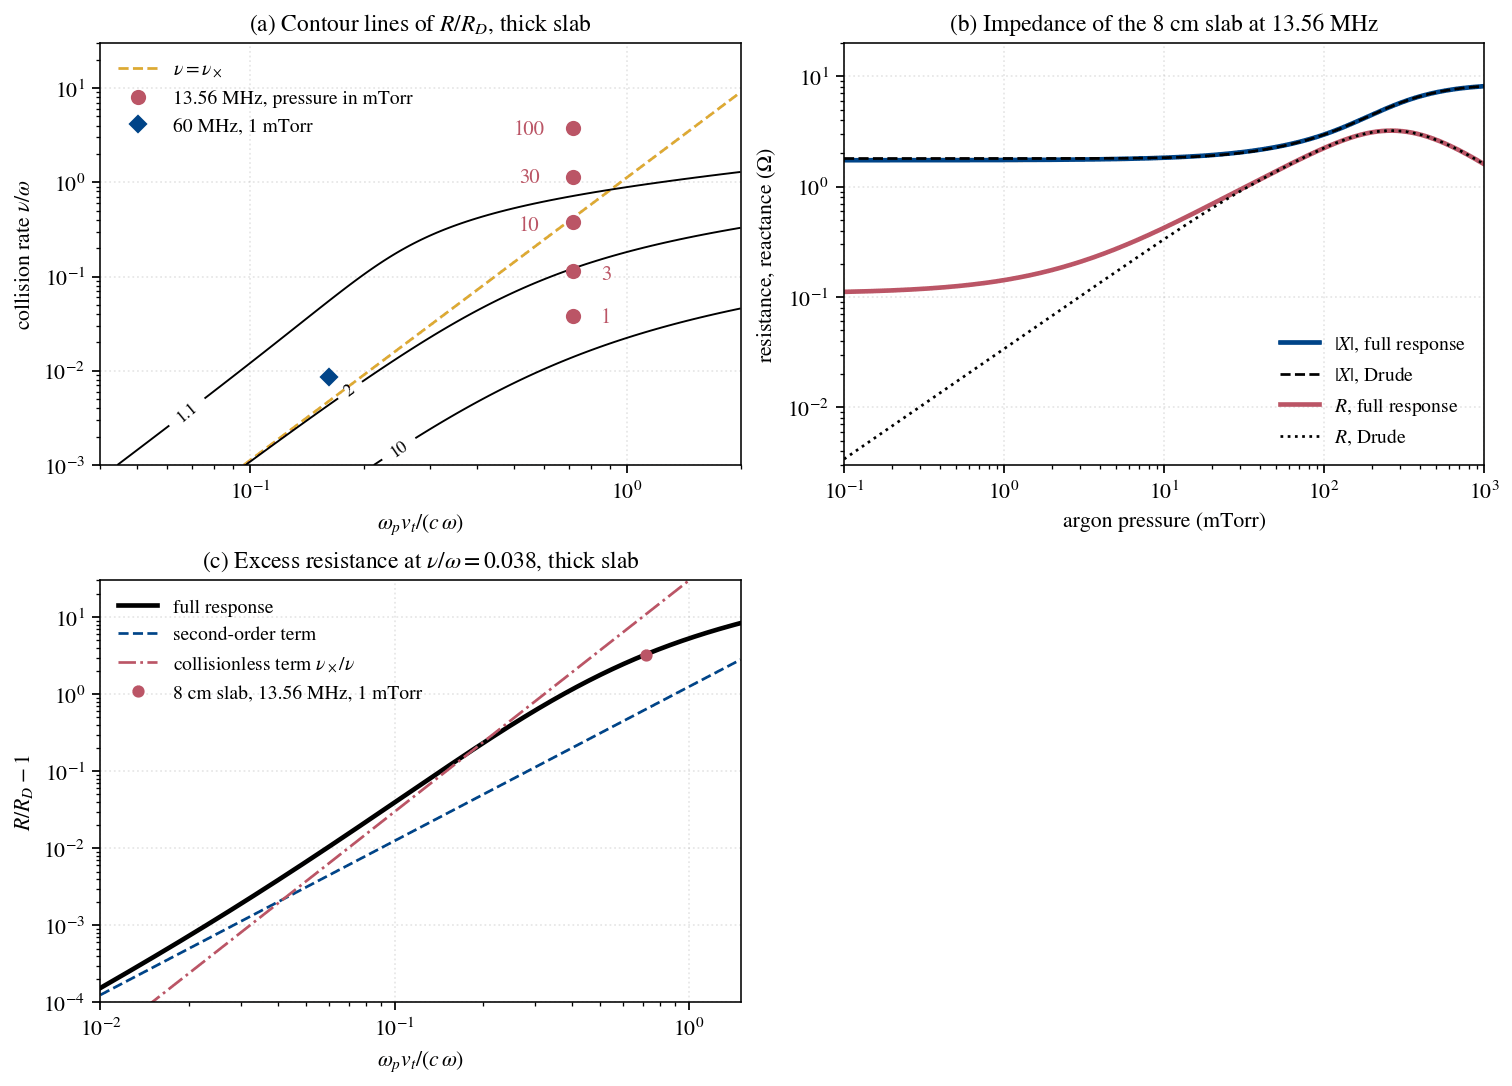

**Need.** An inductive argon source at 13.56 MHz is to be simulated with a fluid code that uses the local Drude conductivity. The absorbed power at a given coil field must be right to within 10%. What is the lowest suitable pressure?

The model plasma is a uniform 8 cm slab with $10^{11}$ electrons per cm³ at 3 eV, a coil on one side and a conductor on the other. At fixed coil field, power is proportional to the surface resistance $R$, so the requirement is $R/R_D \le 1.1$, where $R_D$ is the Drude value. The full linear response also includes electrons that move through the varying field between collisions.

**Which quantity to check.** In panel (b), at 1 mTorr, the two reactance curves differ by about 3%, while the two resistances differ by a factor of four. Electrons that stay in phase with the field absorb energy without colliding, which barely alters the reactance. A code validated on reactance alone could therefore still fail badly on power.

**Choosing the pressure.** In panel (a), the horizontal axis compares the distance a thermal electron travels in a time $1/\omega$ with the field scale $c/\omega_p$. Changing the pressure moves the source vertically, along the column of salmon points. Find the height at which the 1.1 contour cuts this column. Each mTorr contributes 0.038 to $\nu/\omega$, so dividing the height by 0.038 gives a limit of about 20 mTorr.

**Could a higher frequency replace pressure?** Suppose the process demands 1 mTorr. Both axes of panel (a) contain $1/\omega$, so raising the frequency moves the source down and left with unit slope, from the lowest salmon point through the blue diamond. At 60 MHz it is still on the wrong side of the 1.1 contour. Continuing the line, it meets that contour at a horizontal value just under 0.07. The diamond sits near 0.16, so the frequency must rise to about $60 \times 0.16/0.07 \approx 140$ MHz. That is ten times the original frequency, and pressure is the easier control if the process allows it.

**Choice: 30 mTorr at 13.56 MHz.** The Drude resistance is then about 4% too low, against the 10% allowed. The pressure could fall by about a third before the limit is reached.

| Pressure at 13.56 MHz | Nonlocal contribution to $R$ |
|---|---|
| 1 mTorr | dominant |
| 3 mTorr | about equal to the Drude part |
| 30 mTorr | a small correction |
| 100 mTorr | below 0.1% |

This margin covers only the error from using a local conductivity. The calculation assumes one collision rate for all electrons; in argon the rate depends strongly on electron energy, which changes the local resistance too and needs its own allowance.